# Why does my two-site model of Ge surface segregation give twice the exponent?

I am modelling the epitaxy of dilute SiGe with a supplied Ge fraction $x_0$ = 0.01 at 450 °C. If exchanging a subsurface Ge atom with a surface Si atom lowers the energy by $E_s$, I expect the equilibrium Ge fractions $x_s$ in the surface layer and $x_b$ in the layer below to obey

$$\frac{x_s}{1-x_s}=\frac{x_b}{1-x_b}\,e^{E_s/kT},\tag{1}$$

where $k$ is Boltzmann's constant and $T$ the temperature.

To check this I took one surface site, one subsurface site, one Ge atom and one Si atom. The Boltzmann factor gives $x_s/(1-x_s)=e^{E_s/kT}$. But $x_b=1-x_s$, so I get $e^{2E_s/kT}$ where (1) has $e^{E_s/kT}$. What is the smallest model that gives (1)? And may I set $x_b=x_0$ while the layer grows?

## Answer

Two sites are enough, but they need four states. Fixing the number of Ge atoms at one correlates the two sites, and that correlation supplies your extra factor.

### Premises

- Each site holds one atom, Si or Ge. The occupation $n$ is 1 for Ge and 0 for Si.
- The energy is a sum of site energies, so the mixture is ideal. Replacing Si by Ge costs $\varepsilon$ in the subsurface layer and $\varepsilon-E_s$ at the surface, with $E_s>0$ independent of composition and temperature.
- All arrangements have the same vibrational entropy.
- The two layers are in equilibrium with each other at temperature $T$.

Define the Boltzmann factor $K$ and the odds ratio $R$ by

$$K=e^{E_s/kT}>1,\qquad R=\frac{x_s(1-x_b)}{x_b(1-x_s)}.$$

Equation (1) then says $R=K$.

### Two sites, four states

Take a surface site with occupation $n_s$ and a subsurface site with occupation $n_b$. Their energy is

$$E=\varepsilon\,(n_s+n_b)-E_s\,n_s .$$

The exchange $(n_s,n_b)=(0,1)\to(1,0)$ lowers it by $E_s$, as required.

Let the pair trade atoms with a reservoir, which stands for the rest of the two layers and has the chemical potential difference $\Delta\mu=\mu_{\rm Ge}-\mu_{\rm Si}$. The Gibbs weight of a state is

$$e^{-[E-\Delta\mu\,(n_s+n_b)]/kT}=z^{\,n_s+n_b}K^{\,n_s},\qquad z=e^{(\Delta\mu-\varepsilon)/kT}.$$

The states $(0,0)$, $(0,1)$, $(1,0)$ and $(1,1)$ have weights $1$, $z$, $zK$ and $z^2K$, and their sum factorises:

$$Z=1+z+zK+z^2K=(1+z)(1+zK).$$

The Ge fractions are the mean occupations,

$$x_s=\frac{zK+z^2K}{Z}=\frac{zK}{1+zK},\qquad x_b=\frac{z+z^2K}{Z}=\frac{z}{1+z}.$$

The odds are therefore $x_s/(1-x_s)=zK$ and $x_b/(1-x_b)=z$. Dividing one by the other removes $z$, and with it both $\varepsilon$ and $\Delta\mu$. What remains is (1), at any composition. Solved for the surface fraction, it reads

$$x_s=\frac{Kx_b}{1+(K-1)x_b}.\tag{2}$$

### Where your second factor comes from

Write $P_{n_sn_b}$ for the probability of a state. In your model and in mine, equilibrium under the exchange means

$$P_{10}=K\,P_{01}.\tag{3}$$

This relates joint probabilities, whereas (1) relates averages over single sites. The covariance $C=P_{11}-x_sx_b$ connects the two. Since $x_s=P_{10}+P_{11}$ and $x_b=P_{01}+P_{11}$,

$$P_{10}=x_s(1-x_b)-C,\qquad P_{01}=x_b(1-x_s)-C .$$

Inserting these in (3) and dividing by $x_b(1-x_s)$ gives

$$R=K-\frac{(K-1)\,C}{x_b(1-x_s)}.\tag{4}$$

So (1) holds if and only if $C=0$. The four-state model has $P_{11}=z^2K/Z=x_sx_b$ and meets this condition.

Your closed pair has $P_{11}=0$, $x_s=K/(1+K)$ and $x_b=1/(1+K)$. Hence $C=-K/(1+K)^2$ and $x_b(1-x_s)=1/(1+K)^2$, and (4) gives

$$R=K+(K-1)K=K^2 .$$

In the closed pair, "Ge at the surface" and "Si below" are the same event, so the product $x_s(1-x_b)$ counts its probability twice.

This also shows that no smaller model works. An exchange needs two sites. With $C=0$ each $P_{n_sn_b}$ is a product of single-site probabilities, so all four states must occur when both fractions lie strictly between 0 and 1.

### Comparison with the general statement

Now take two closed layers with $N_s$ and $N_b$ sites, holding $M$ Ge atoms in all, of which $m$ are at the surface. Counting arrangements gives the weight

$$W(m)=\binom{N_s}{m}\binom{N_b}{M-m}K^m .\tag{5}$$

For large layers put $x_s=m/N_s$ and $x_b=(M-m)/N_b$. Stirling's formula turns the free energy $F=-kT\ln W$ into

$$F=-mE_s+kT\,[N_s\,\phi(x_s)+N_b\,\phi(x_b)],$$

with $\phi(x)=x\ln x+(1-x)\ln(1-x)$. Its derivative at fixed $M$ is

$$\frac{dF}{dm}=-E_s+kT\left[\ln\frac{x_s}{1-x_s}-\ln\frac{x_b}{1-x_b}\right].$$

Because $\phi''=1/[x(1-x)]$ is positive, the zero of this derivative is the minimum of $F$. Setting it to zero gives (1), whatever the ratio $N_s/N_b$. The four-state model thus yields the same relation as two macroscopic layers.

### Numbers

Take an assumed $E_s$ = 0.25 eV, so that the numbers below belong to the model. At $T$ = 723.15 K, $kT$ = 62.3 meV and $K$ = 55.2. For $x_b$ = 0.01 the reservoir must have $z=x_b/(1-x_b)$ = 0.0101, and the four states have these probabilities:

| Surface | Subsurface | Weight | Probability |
|---|---|---|---|
| Si | Si | $1$ | 0.635 |
| Si | Ge | $z$ | 0.00642 |
| Ge | Si | $zK$ | 0.355 |
| Ge | Ge | $z^2K$ | 0.00358 |

The last two rows add up to the value of (2), **$x_s$ = 0.358**, an enrichment by a factor of 35.8. The first and last rows, which your closed pair omits, carry a probability of 0.639.

The linear form $x_s\approx Kx_b$ would give 0.552, too large by the factor $1+(K-1)x_b$ = 1.54. By (2), that form requires $(K-1)x_b\ll1$, which is stronger than diluteness of the layer below when $K$ is large.

Equation (5) also shows how your result turns into (1) as the closed system grows. Set $N_s=N_b=M=N$, so that $N=1$ is your pair. Then $x_s=\langle m\rangle/N$, averaged with the weights $W(m)$, and $x_b=1-x_s$. For large $N$, (1) predicts $x_s=\sqrt K/(1+\sqrt K)$ at this filling.

The energy $E_s$ is varied in the plot, which shows the odds ratio $R$ of these closed systems on a logarithmic axis at $T$ = 723.15 K. Your pair follows $R=K^2$, a line with twice the slope of (1), and the curves approach $R=K$ as $N$ grows. The table gives the values at the marked $E_s$ = 0.25 eV.

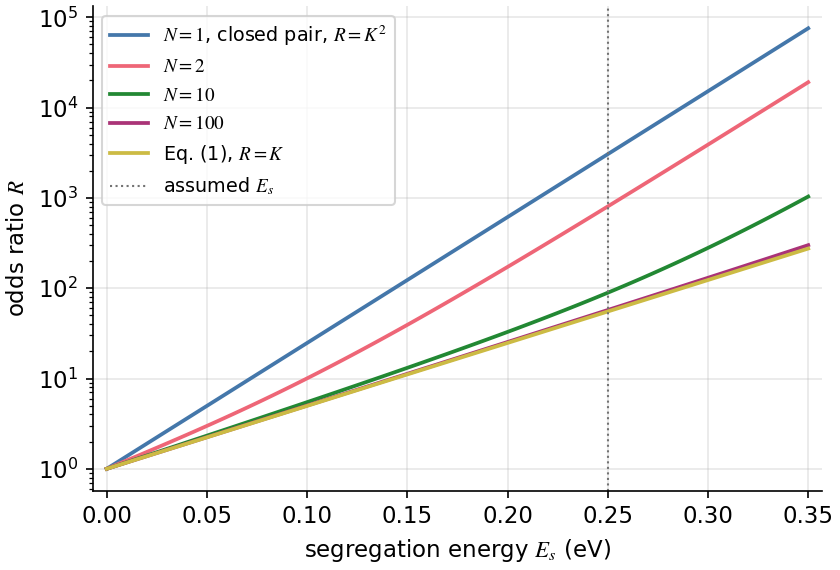

| $N$ | $x_s$ | $R/K$ |
|---|---|---|
| 1 | 0.982 | 55.2 |
| 2 | 0.966 | 14.6 |
| 10 | 0.904 | 1.61 |
| 100 | 0.883 | 1.04 |
| $\infty$ | 0.881 | 1 |

### The growing surface

The $x_b$ in (1) is the fraction left below the surface after equilibration. To relate it to $x_0$, let growth proceed in steps. In each step a full monolayer of composition $x_0$ covers the old surface, and the top two layers, large and equal in size, equilibrate. Deeper layers are frozen and no atoms desorb.

Inverting (2) gives $x_b=g(x_s)$ with $g(x)=x/[K-(K-1)x]$. Conservation of Ge in step $j$ then reads

$$x_s^{(j)}+g\big(x_s^{(j)}\big)=x_s^{(j-1)}+x_0 .\tag{6}$$

A steady state has $x_s^{(j)}=x_s^{(j-1)}$, and therefore $x_b=x_0$. On $0\le x\le1$ the slope $g'(x)=K/[K-(K-1)x]^2$ is at least $1/K$. Each step thus multiplies the distance of $x_s$ from its steady value by at most $K/(K+1)$, and the sequence converges.

You may therefore set $x_b=x_0$ in steady growth, but not at the start. On pure Si, $x_s^{(0)}=0$, and the first step of (6) gives $x_s$ = 0.00982 and $x_b$ = 1.79 × 10⁻⁴. Summing (6) over all steps gives

$$\sum_{j\ge1}\big(x_0-x_b^{(j)}\big)=x_s^{(\infty)} .$$

The 0.358 monolayer of Ge that the steady surface holds is missing from the first buried layers. It equals the whole Ge supply of 35.8 deposited monolayers.